Appendix: Fragment diagnostics inferred from T₁ and D₁ of a composite

Definitions and inequality

Consider coupled-cluster singles and doubles theory on a closed-shell determinant with N correlated electrons. The real amplitude t_ia excites an electron of either spin from occupied spatial orbital i to virtual orbital a. The singular values s_k of the matrix t are the square roots of the N/2 eigenvalues of t tᵀ, zeros included. Define

T₁ = √(Σ t_ia²/N), D₁ = max s_k.

The trace of t tᵀ gives N T₁² = Σ s_k². This sum lies between D₁² and (N/2)D₁², so

√2 T₁ ≤ D₁ ≤ √N T₁. (1)

The left equality holds when all s_k coincide, in particular for two electrons.

Separated fragments

Let one C₂ molecule (A) and n identical H₂O molecules (B) be noninteracting, with a product of closed-shell fragment determinants as reference. Operators of different fragments commute, so a sum of fragment cluster operators makes the similarity-transformed Hamiltonian a sum of fragment terms. No term generates excitations involving several fragments, and the fragment solutions therefore solve the composite equations.

For this solution t is block diagonal in localized orbitals; rotations among occupied or among virtual orbitals preserve its singular values. Pooling those of the blocks gives, for n ≥ 1,

N_n T₁² = N_A T_A² + n N_B T_B², D₁ = max(D_A, D_B), (2)

where N_n = N_A + nN_B, and T_A, T_B, D_A, D_B are the fragment diagnostics.

Data and inversion

All electrons are correlated: N_A = 12 and N_B = 10. The following data are made for the exercise, so the inferred parameters describe a model. Each entry has a rounding error of at most ε = 0.00005.

n = 2: T₁ = 0.0237, D₁ = 0.0860
n = 4: T₁ = 0.0190, D₁ = 0.0860
n = 8: T₁ = 0.0148, D₁ = 0.0860

Write x_n for the tabulated T₁. By (2), y_n = N_n x_n² is linear in n. The rows p = 2 and q = 8 give

T_A² = (q y_p − p y_q)/[(q − p)N_A],
T_B² = (y_q − y_p)/[(q − p)N_B]. (3)

Hence T_A = 0.0379 and T_B = 0.0060. For the unused row these predict T₁ = 0.01896, within ε of its entry.

Propagation of errors

Differentiating (3), with δy_n = 2N_n x_n δx_n, gives

δT_A = (q N_p x_p δx_p − p N_q x_q δx_q)/[(q − p)N_A T_A],
δT_B = (N_q x_q δx_q − N_p x_p δx_p)/[(q − p)N_B T_B].

Both magnitudes are greatest for δx_p = −δx_q = ±ε, which shifts T_A and T_B in opposite directions. The first-order error bounds are 1.6 × 10⁻⁴ for T_A (0.42%) and 2.9 × 10⁻⁴ for T_B (4.9%). The relative error of T_B is larger because it rests on the difference y_q − y_p, which is 11% of y_q.

Assigning D₁

A constant D₁ does not identify the fragment responsible. However, evaluating (3) at the extremes x_p ± ε, x_q ∓ ε and applying (1) to water gives

0.00809 ≤ D_B ≤ 0.0200.

The tabulated D₁ exceeds this range, so D_A = 0.0860 ± ε, while D_B is bounded but undetermined. This D_A satisfies (1) for C₂, whose limits are 0.0536 and 0.131.

Finally, (2) rearranges to

T₁² = T_B² + N_A(T_A² − T_B²)/N_n.

Adding distant water thus lowers T₁ toward T_B, although the C₂ amplitudes and D₁ are unchanged. The ratio D₁/(√2 T₁) rises from 2.6 at n = 2 toward 10 as n → ∞.

The diagnostic T₁ from (2) is plotted against n on logarithmic axes, together with the three tabulated values, for fixed T_A = 0.0379 and T_B = 0.0060. It falls toward T_B while its upper limit from (1), D₁/√2, stays at 0.0608. The widening gap between the two curves shows the growth of the ratio D₁/(√2 T₁).

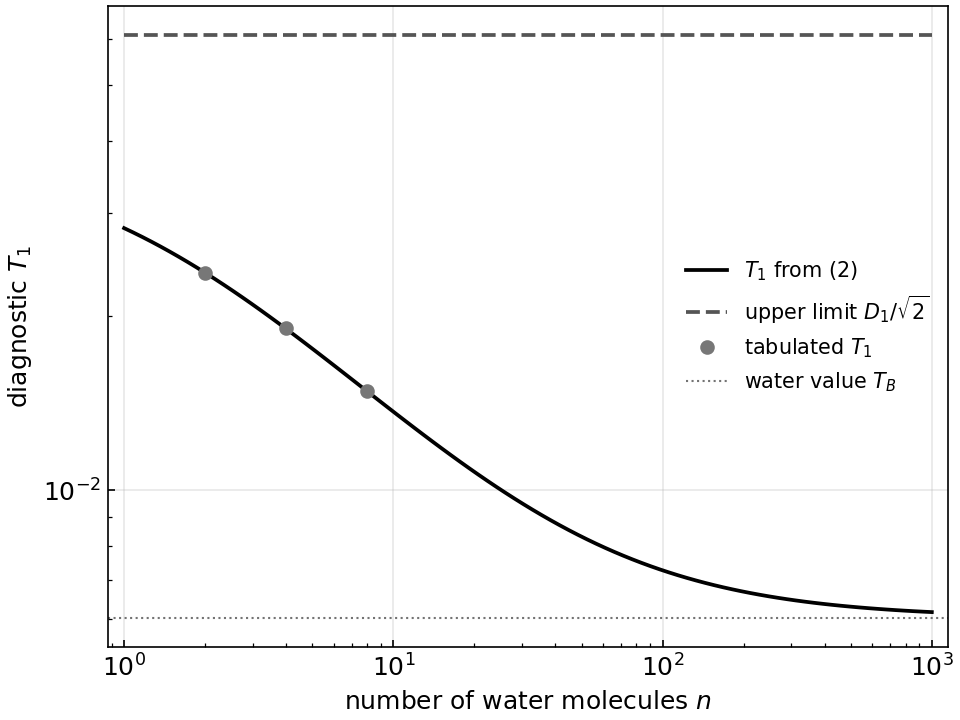

